# Bridging yield of selective nickel caps with stray nuclei

**Lecturer.** Two long parallel redistribution lines lie flush with a dielectric surface and face each other across a gap $s$ over a length $L$. Electroless nickel caps them selectively, but stray nuclei also sit on the dielectric in the gap. The model has four premises:

- The nuclei are points, all present when plating starts.
- They form a Poisson process of areal density $N$ on the rectangle $L\times s$.
- Growth is isotropic: after a thickness $h$, metal fills every point above the surface that lies within $h$ of a line or of a nucleus.
- The yield $Y$ is the probability that no metal path joins the two lines.

The result to examine is

$$Y\simeq e^{-m},\qquad m=NL(4h-s),\qquad \frac s4<h<\frac s2 .$$

**Student.** I object to the $s/4$. A nucleus grown to radius $h$ has diameter $2h$. To span the gap it needs $2h>s$.

**Lecturer.** That would hold if the caps stood still. Each cap edge also advances by $h$, so the open gap is $s-2h$. A nucleus closes it if $2h\ge s-2h$, which gives $h\ge s/4$.

**Student.** For a nucleus in the middle. What about one off centre?

**Lecturer.** Put it at distance $x$ from the left line. It touches the left cap if $x\le 2h$, and the right cap if $s-x\le 2h$. Both hold for

$$s-2h\le x\le 2h ,$$

a strip of width $4h-s$. For $h<s/2$ the strip lies inside the gap and the caps do not yet touch each other. The mean number of nuclei in it is $m$, and a Poisson count of mean $m$ is zero with probability $e^{-m}$.

## Dimensional analysis

**Student.** Could I have guessed the form from dimensions?

**Lecturer.** Part of it. The quantities $h,s,L,N$ contain one dimension, length, so three groups remain:

$$\eta=\frac hs,\qquad \nu=Ns^2,\qquad \lambda=\frac Ls,\qquad m=\lambda\nu(4\eta-1).$$

Dimensions alone do not give the factor 4 or the threshold. Those come from the four advancing fronts: two cap edges and the two sides of the nucleus.

Take a gap of 2000 nm, a cap thickness of 600 nm and a facing length of 0.1 cm. Let the nucleus density be an assumed 10⁵ $\mathrm{cm^{-2}}$. Then $\eta=$ 0.300, $\nu=$ 0.00400 and $\lambda=$ 500. The model gives $m=$ 0.400 and $e^{-m}=$ 0.670.

## Chains: what the single-nucleus law leaves out

**Student.** Two nuclei could touch each other and bridge together. Your exponential ignores that.

**Lecturer.** It does, so let us count. A chain of $k$ nuclei has $k+1$ links, each at most $2h$ long. It can cross the gap if

$$h\ge\frac{s}{2(k+1)} .$$

One nucleus needs $s/4$, two need $s/6$, three need $s/8$. The mean number of $k$-nucleus chains scales as $N^k$. Between $s/6$ and $s/4$ the short probability therefore starts at order $N^2$.

**Student.** And above $s/4$? Then I must add pairs, triples and so on.

**Lecturer.** Pairs suffice there. Suppose the bridging strip is empty. Each remaining nucleus has either $x<s-2h\le2h$ and touches the left cap, or $x>2h\ge s-2h$ and touches the right cap. Any conducting chain must step somewhere from a left nucleus to a right one. Those two already form a short.

**Student.** Then give me the number of such pairs.

**Lecturer.** Let the left nucleus lie at distance $u$ from the left line and the right one at distance $v$ from the right line. Both distances run from 0 to $b=\min(2h,\,s-2h)$. This covers both sides of the threshold. The separation across the gap is $t=s-u-v$. The nuclei touch if their separation along the lines is at most $\sqrt{4h^2-t^2}$ in either direction.

Contact needs $t\le2h$, hence $u+v\ge s-2h\ge b$. In that part of the square, the line $u+v=s-t$ leaves $u$ a range $2b-(s-t)=t-q$, with $q=|4h-s|$. The pair mean is

$$P=N^2L\,J,\qquad J=2\int_q^{2h}(t-q)\sqrt{4h^2-t^2}\,dt,\qquad \frac s6<h<\frac s2 .$$

With $d=2h$ the integral is

$$J=\tfrac23(d^2-q^2)^{3/2}-q\,d^2\arccos\frac qd+q^2\sqrt{d^2-q^2}.$$

**Student.** What about the ends of the lines?

**Lecturer.** $P$ lets a partner lie beyond the ends, so it overcounts. The excess is at most a fraction $2h/L$ of $P$, because partners differ by at most $2h$ along the lines.

## Bounds for the yield

**Student.** A mean number of pairs is not a probability. Pairs can share a nucleus.

**Lecturer.** Correct, so use a bound. Take $s/4\le h<s/2$ and an empty bridging strip. Fix the left nuclei, and let $A$ be the area on the right side within their reach. No right nucleus falls there with probability $e^{-NA}$. Averaging over the left nuclei and using Jensen's inequality,

$$\langle e^{-NA}\rangle\ge e^{-N\langle A\rangle}\ge e^{-P}.$$

The last step holds because overlapping reach areas cover no more than their sum. Since the strip and the two sides are independent,

$$m\le-\ln Y\le m+P .$$

For the example, $P/m=$ 0.00109. Pairs change $-\ln Y$ by less than one percent.

## Thickness: small and large

**Student.** Near $h=s/4$ your $m$ goes to zero. Does $P$ follow?

**Lecturer.** No. With $\varepsilon=4h-s$, expansion of $J$ at the threshold gives

$$J=\frac{s^3}{12}+\frac{s^2\varepsilon}{4}-\frac{\pi s^2|\varepsilon|}{8}+O(s\varepsilon^2).$$

Since $\pi/8>1/4$, $J$ falls on both sides and has a kinked local maximum at $h=s/4$. Pairs and single nuclei have equal means when $\varepsilon=NJ$. For small $\nu$ this gives

$$\varepsilon_\times\simeq\frac{Ns^3/12}{1+\left(\frac{\pi}{8}-\frac14\right)Ns^2},\qquad h_\times-\frac s4\simeq\frac{Ns^3}{48}.$$

In the example the full equation puts $h_\times$ at 0.167 nm above $s/4$.

**Student.** And at the other ends of the range?

**Lecturer.** Near each end the integration interval is short. If its length is $\ell=2h-q$, then $\sqrt{4h^2-t^2}\simeq\sqrt{4h}\,\sqrt{2h-t}$, and

$$J\simeq2\sqrt{4h}\int_0^{\ell}(\ell-z)\sqrt z\,dz=\frac{8}{15}\sqrt{4h}\;\ell^{5/2}.$$

- Just above $s/6$: $\ell=6h-s$, so $J\simeq\frac{8}{15}\sqrt{2s/3}\,(6h-s)^{5/2}$.
- Just below $s/2$: $\ell=s-2h$, so $J\simeq\frac{8}{15}\sqrt{2s}\,(s-2h)^{5/2}$.

At the upper end $m=NLs-2NL(s-2h)$. The yield tends to $e^{-NLs}$ and then drops to zero when the caps meet.

| $h$ (nm) | single-nucleus mean $m$ | pair mean $P$ | $e^{-m}$ |
|---|---|---|---|
| 450 | 0 | 2.67 × 10⁻⁴ | 1 |
| 500 | 0 | 6.67 × 10⁻⁴ | 1 |
| 600 | 0.400 | 4.37 × 10⁻⁴ | 0.670 |
| 800 | 1.20 | 9.39 × 10⁻⁵ | 0.301 |

In the first row $P$ is the leading short probability for small $N$, up to the end correction. The last column counts single-nucleus shorts alone.

Cap thickness $h$ is varied in the plot of the single-nucleus yield $e^{-m}$, with $m=0$ below $s/4$, for three nucleus densities at a fixed gap of 2000 nm and a facing length of 0.1 cm. All three curves stay at 1 up to the same threshold $h=s/4$. Beyond it the yield falls exponentially with thickness, and the fall is steeper at higher density.

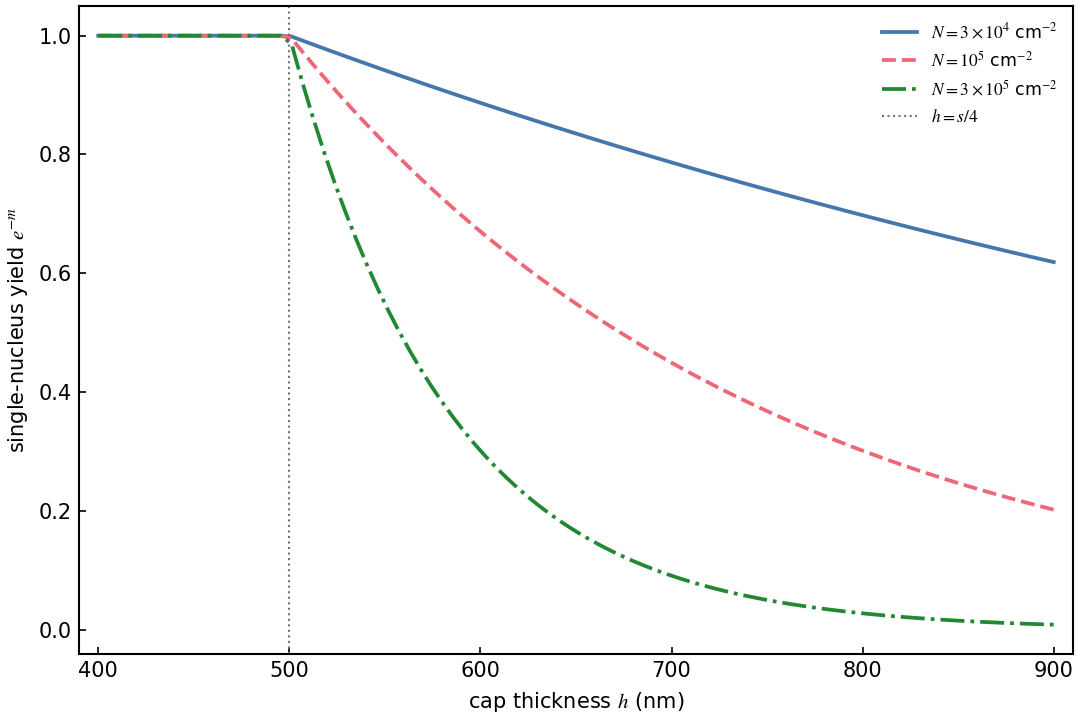

## Gap

**Student.** So a wider gap is better. Is that all?

**Lecturer.** The rate matters. At fixed $N$ and $L$,

$$\frac{\partial m}{\partial h}=4NL,\qquad\frac{\partial m}{\partial s}=-NL .$$

Extra thickness $\delta h$ needs an extra gap $4\delta h$ to keep $m$ unchanged. At fixed $h$ the regimes are:

| gap | shorting route of lowest order in $N$ |
|---|---|
| $s\le2h$ | caps touch, $Y=0$ |
| $2h<s<4h$ | one nucleus |
| $4h<s<6h$ | two nuclei |
| $2kh<s<2(k+1)h$ | $k$ nuclei |

**Student.** If I shrink gap and cap together, surely things get worse.

**Lecturer.** Not in this model. At fixed $\eta$, $N$ and $L$, $m=NLs(4\eta-1)$ falls in proportion to $s$, and $P$ falls as $s^3$. Shrinking $s$ at fixed $h$ raises $m$.

## Length

**Lecturer.** For small $m$,

$$1-e^{-m}=m-\frac{m^2}{2}+O(m^3).$$

For large $m$ the yield is exponentially small. The crossover $m=1$ lies at

$$L_1=\frac{1}{N(4h-s)},$$

which is 0.250 cm here. At the example's length the two-term expansion gives a loss of 0.320, against 0.330 from the exponential.

**Student.** On a long line $P$ exceeds one. Does the law break?

**Lecturer.** $P$ and $m$ both grow as $L$, so $P/m=NJ/(4h-s)$ stays fixed. The relative correction to $-\ln Y$ does not grow with length. The absolute one does, and the factor $e^{-P}$ can then matter for $Y$ itself.

## Density

**Student.** Then crowd the surface with nuclei. $P$ grows as $N^2$ and your bound becomes useless.

**Lecturer.** A second bound takes over. If the strip $0\le x\le2h$ is empty, nothing touches the left cap. Hence $Y\ge e^{-2NLh}$, and for $s/4\le h<s/2$

$$NL(4h-s)\le-\ln Y\le\min\left(m+P,\;2NLh\right).$$

At large density $-\ln Y$ is thus still confined between two lines in $N$. Two crossovers follow:

$$P=m:\; N=\frac{4h-s}{J},\qquad m+P=2NLh:\; N=\frac{s-2h}{J}.$$

They lie at 9.14 × 10⁷ and 1.83 × 10⁸ $\mathrm{cm^{-2}}$ for the example's $h$ and $s$. The assumed density is below both.

## Thickness for a target yield

**Student.** I want a yield of 0.99. How thick may the cap be?

**Lecturer.** The single-nucleus law gives

$$h_1=\frac s4+\frac{\ln(1/Y)}{4NL},$$

provided $h_1<s/2$. That condition reads $NLs>\ln(1/Y)$. At lower density the single-nucleus law meets the target right up to cap contact. The crossover density is

$$N_c=\frac{\ln(1/Y)}{Ls},$$

or 503 $\mathrm{cm^{-2}}$ here. The assumed density exceeds it, so stray nuclei set the limit, at $h_1=$ 502.51 nm.

**Student.** You dropped the pairs again.

**Lecturer.** Then demand $m+P=\ln(1/Y)$. The lower bound guarantees the target at $h=$ 502.35 nm. The pair allowance costs 0.165 nm of thickness.